# Kirchhoff versus Rayleigh–Sommerfeld behind a mask corner: what changes their disagreement?

A thin mask is lit normally with 193 nm light and stands 5 µm above a wafer. I want the scalar field at a point in the shadow that sees a corner of the opening at 45° from the normal. The Kirchhoff integral and the two Rayleigh–Sommerfeld integrals give me three different values. Does the disagreement grow or shrink, and by how much, if I

1. double the gap and keep the lateral position of the point,
2. double the gap and move the point outward to keep the angle,
3. fill the gap with a liquid,
4. tilt the illumination?

---

## Answer

To leading order in the wavelength, the fractional disagreement is set by two angles, that of observation and that of illumination. Change 1 reduces it, changes 2 and 3 leave it alone, and change 4 takes it through zero.

### Premises

The mask lies in the plane $z=0$, and its opening is the quadrant $x<0$, $y<0$. The observation point $P=(a,a,g)$, with $a>0$, lies on the diagonal of the shadow. Its lateral distance from the corner is $\rho=\sqrt2\,a$, its full distance is $R=\sqrt{\rho^2+g^2}$, and $\cos\theta=g/R$.

The half-space $z>0$ has a uniform index $n$, initially 1, and the wafer does not reflect. The field $U$ is an outgoing solution of the Helmholtz equation, with time factor $e^{-i\omega t}$ and $k=2\pi n/\lambda$ for vacuum wavelength $\lambda$. A vanishingly small positive imaginary part of $k$ removes contributions from infinity.

The thin-mask premise is that $U$ and $\partial_zU$ vanish behind the opaque part and, in the opening, take the values of

$$U=A\exp\left\{ik\left[z\cos\beta-\frac{x+y}{\sqrt2}\sin\beta\right]\right\}.$$

The amplitude $A>0$ is held fixed. The angle $0\le\beta<\pi/2$ tilts the light along the diagonal, away from $P$.

### Why Kirchhoff is the mean

Let $r$ be the distance from $(x,y,z)$ to $P$, and $G=e^{ikr}/r$. Green's theorem gives the Kirchhoff integral over the mask plane,

$$U_K=\frac1{4\pi}\iint\left(U\,\partial_zG-G\,\partial_zU\right)dx\,dy .$$

The spherical wave $G'$ centred on the mirror image of $P$ is regular in $z>0$, so $G\mp G'$ may replace $G$. On the plane, $G'=G$ and $\partial_zG'=-\partial_zG$. Each choice therefore cancels one term and doubles the other:

$$U_I=\frac1{2\pi}\iint U\,\partial_zG\,dx\,dy,\qquad U_{II}=-\frac1{2\pi}\iint G\,\partial_zU\,dx\,dy .$$

These are the Rayleigh–Sommerfeld integrals, and for any boundary values

$$U_K=\tfrac12\left(U_I+U_{II}\right).$$

If the boundary values belonged to a single outgoing wave, all three would be equal. Any spread between them thus shows that the thin-mask premise is inconsistent.

Carrying out the derivatives gives integrals over the opening,

$$U_j=\frac{k}{2\pi i}\iint K_j\,U\,\frac{e^{ikr}}{r}\,dx\,dy,\qquad K_I=\frac gr\left(1+\frac{i}{kr}\right),\quad K_{II}=\cos\beta,$$

with $K_K=(K_I+K_{II})/2$. At normal incidence and for $kR\gg1$, the obliquity factors at the corner are $\cos\theta$, $1$ and $(1+\cos\theta)/2$ for I, II and Kirchhoff.

### Why the corner sets the field

The phase of the integrand is $k\Phi$, with $\Phi=r-(x+y)\sin\beta/\sqrt2$. Both $\partial_x\Phi$ and $\partial_y\Phi$ are negative throughout the opening, so there is no stationary point inside it or along its edges. At the corner both equal $-q$, where $q=(\sin\theta+\sin\beta)/\sqrt2$.

Integrate by parts once in $x$ and once in $y$. Each step gives a boundary term with the factor $i/(kq)$, and the remainders are of higher order in $1/k$. For large $k$ at fixed geometry, this leaves the corner wave

$$U_j\simeq\frac{iA\,K_j\,e^{ikR}}{\pi kR\,(\sin\theta+\sin\beta)^2},\tag{1}$$

with $K_I=\cos\theta$ and $K_{II}=\cos\beta$. Everything except $K_j$ cancels from the fractional disagreement:

$$\delta\equiv\frac{U_K-U_I}{U_K}=\frac{U_{II}-U_K}{U_K}\simeq\frac{\cos\beta-\cos\theta}{\cos\beta+\cos\theta}.\tag{2}$$

At normal incidence this is

$$\delta\simeq\tan^2\frac\theta2=\frac{R-g}{R+g}.\tag{3}$$

Your starting point has $R$ = 7.07 µm, $kR$ = 230 and $\delta$ = 0.172. The intensities $|U|^2$ from I and II are $(1-\delta)^2$ = 0.686 and $(1+\delta)^2$ = 1.37 times the Kirchhoff value.

### 1. Double the gap at fixed lateral position

**Reasoning.** Seen from $P$, the corner moves toward the normal. Then $\cos\theta$ approaches 1 and $\delta$ falls. Differentiating (3) at fixed $\rho$ gives

$$\frac{d\ln\delta}{d\ln g}=-2\cos\theta .$$

During the doubling, $\cos\theta$ rises from 0.707 to 0.894. So $\delta$ must fall by a factor between the two end values of $2^{2\cos\theta}$, which are 2.67 and 3.46.

**Calculation.** Equation (3) gives $\delta$ = 0.0557, a fall by the factor 3.08. From (1),

$$|U_I|\simeq\frac{Ag}{\pi k\rho^2},\qquad |U_{II}|\simeq\frac{AR}{\pi k\rho^2}.$$

The smaller amplitude doubles, while the larger grows by the factor 1.58. The point gets brighter and the three predictions move closer together.

### 2. Double the gap at fixed angle

**Reasoning.** The obliquity factors depend on the angles, which are unchanged, so $\delta$ stays the same. The corner wave falls as $1/R$, so all three amplitudes halve.

**Calculation.** Now $kR$ = 460 and $\delta$ = 0.172. The Kirchhoff amplitude $|U_K|/A$ drops from 0.00236 to 0.00118. The improvement in change 1 therefore came from the smaller angle.

### 3. Fill the gap with a liquid

**Reasoning.** Take a model liquid with an assumed index $n$ = 1.4. It raises $k$ and leaves the geometry and the normal incidence unchanged. Since $k$ is absent from (3), $\delta$ stays the same. By (1), every amplitude is divided by $n$.

**Calculation.** In this model $kR$ = 322 and $|U_K|/A$ = 0.00169. The absolute difference $|U_K-U_I|$ falls by 28.6 percent, as does the field itself, and $\delta$ remains 0.172.

### 4. Tilt the illumination

**Reasoning.** Tilting lowers $K_{II}=\cos\beta$ and leaves $K_I$ alone, so $\delta$ falls. The cosine is even, so the response starts at second order. Expanding (2),

$$\delta\approx\tan^2\frac\theta2-\frac{\cos\theta}{(1+\cos\theta)^2}\,\beta^2,$$

with $\beta$ in radians. For a tilt of 20° this predicts 0.142. At $\beta=\theta$ the two factors meet, and beyond that $|U_I|$ is the larger amplitude. All three amplitudes fall with tilt, because the denominator of (1) grows and no $K_j$ does.

**Calculation.** Equation (2) gives $\delta$ = 0.141 at 20° and zero at 45°. When $\cos\beta=\cos^2\theta$, here at 60°, it gives $\delta=-\tan^2(\theta/2)$. The original disagreement is back, with I and II exchanged.

How does the tilt combine with the other three changes? The plot shows $\delta$ from (2) against $\beta$ for the starting angle $\theta$ = 45°, which also covers changes 2 and 3, and for the smaller angle $\theta$ = 26.6° reached in change 1. Each of these curves falls through zero at $\beta=\theta$, while the second-order expansion follows the starting curve at small tilts and lies above it at large ones.

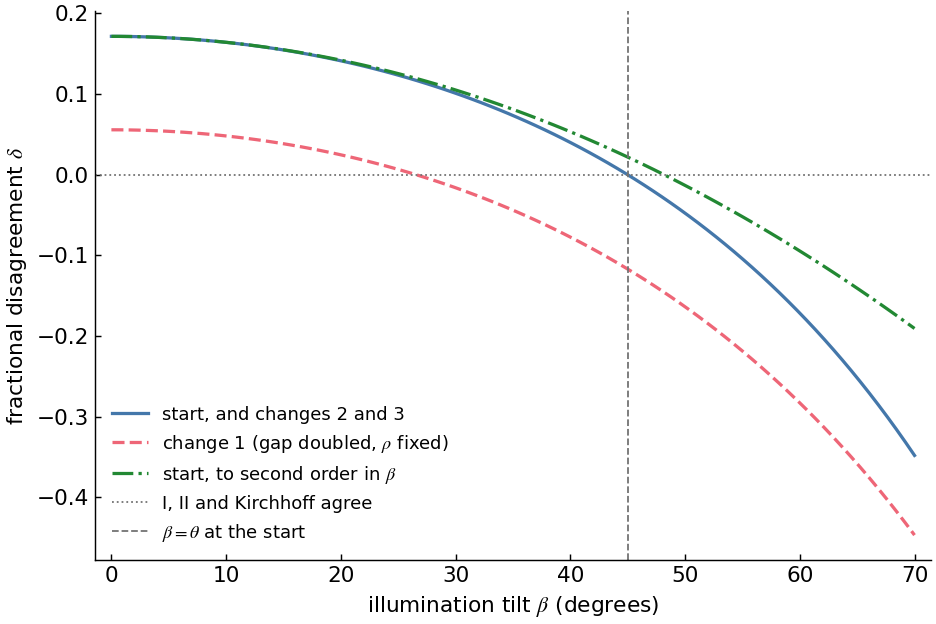

The predictions of (1) and (2) are:

| Case | $\delta$ | $\lvert U_I/U_K\rvert^2$ | $\lvert U_K\rvert$ relative to start |
|---|---|---|---|
| Start | 0.172 | 0.686 | 1 |
| Gap doubled, $\rho$ fixed | 0.056 | 0.892 | 1.755 |
| Gap doubled, $\theta$ fixed | 0.172 | 0.686 | 0.500 |
| Model liquid | 0.172 | 0.686 | 0.714 |
| Tilt 20° | 0.141 | 0.737 | 0.438 |
| Tilt 45° | 0 | 1 | 0.207 |
| Tilt 60° | -0.172 | 1.373 | 0.143 |

### Check without the large-$k$ expansion

For $\beta=0$, use polar coordinates about the foot of $P$ on the mask, so that $dx\,dy=r\,dr\,d\varphi$. The radial integrands are total derivatives,

$$\frac ki\,K_j\,e^{ikr}=-\frac{d}{dr}\left(w_j\,e^{ikr}\right),\qquad w_I=\frac gr,\quad w_{II}=1 .$$

Hence $U_j=(A/2\pi)\int w_j\,e^{ikr}d\varphi$, with $r$ taken on the rim of the opening. The two edges contribute equally. On each, $\tan\varphi=\sqrt{r^2-g^2-a^2}/a$ when $\varphi$ is measured from the perpendicular to that edge, so

$$U_j=\frac{Aa}{\pi}\int_R^\infty\frac{w_j\,e^{ikr}\,r\,dr}{(r^2-g^2)\sqrt{r^2-g^2-a^2}} .$$

The integrand has no singularity for $\operatorname{Re}r\ge R$. The path can therefore be turned to $r=R+is/k$ with $s\ge0$, where the oscillation becomes the decay $e^{-s}$. Numerical integration along this path gives:

| Case | $\delta$ from (3) | $\lvert\delta\rvert$ integrated | $\lvert U_K\rvert/A$ from (1) | $\lvert U_K\rvert/A$ integrated |
|---|---|---|---|---|
| Start | 0.1716 | 0.1717 | 0.002360 | 0.002358 |
| Gap doubled, $\rho$ fixed | 0.05573 | 0.05582 | 0.004142 | 0.004128 |
| Gap doubled, $\theta$ fixed | 0.1716 | 0.1716 | 0.001180 | 0.001180 |
| Model liquid | 0.1716 | 0.1716 | 0.001686 | 0.001685 |

In all four normally lit cases, the corner wave reproduces both $|U_K|$ and $|\delta|$ to within one percent.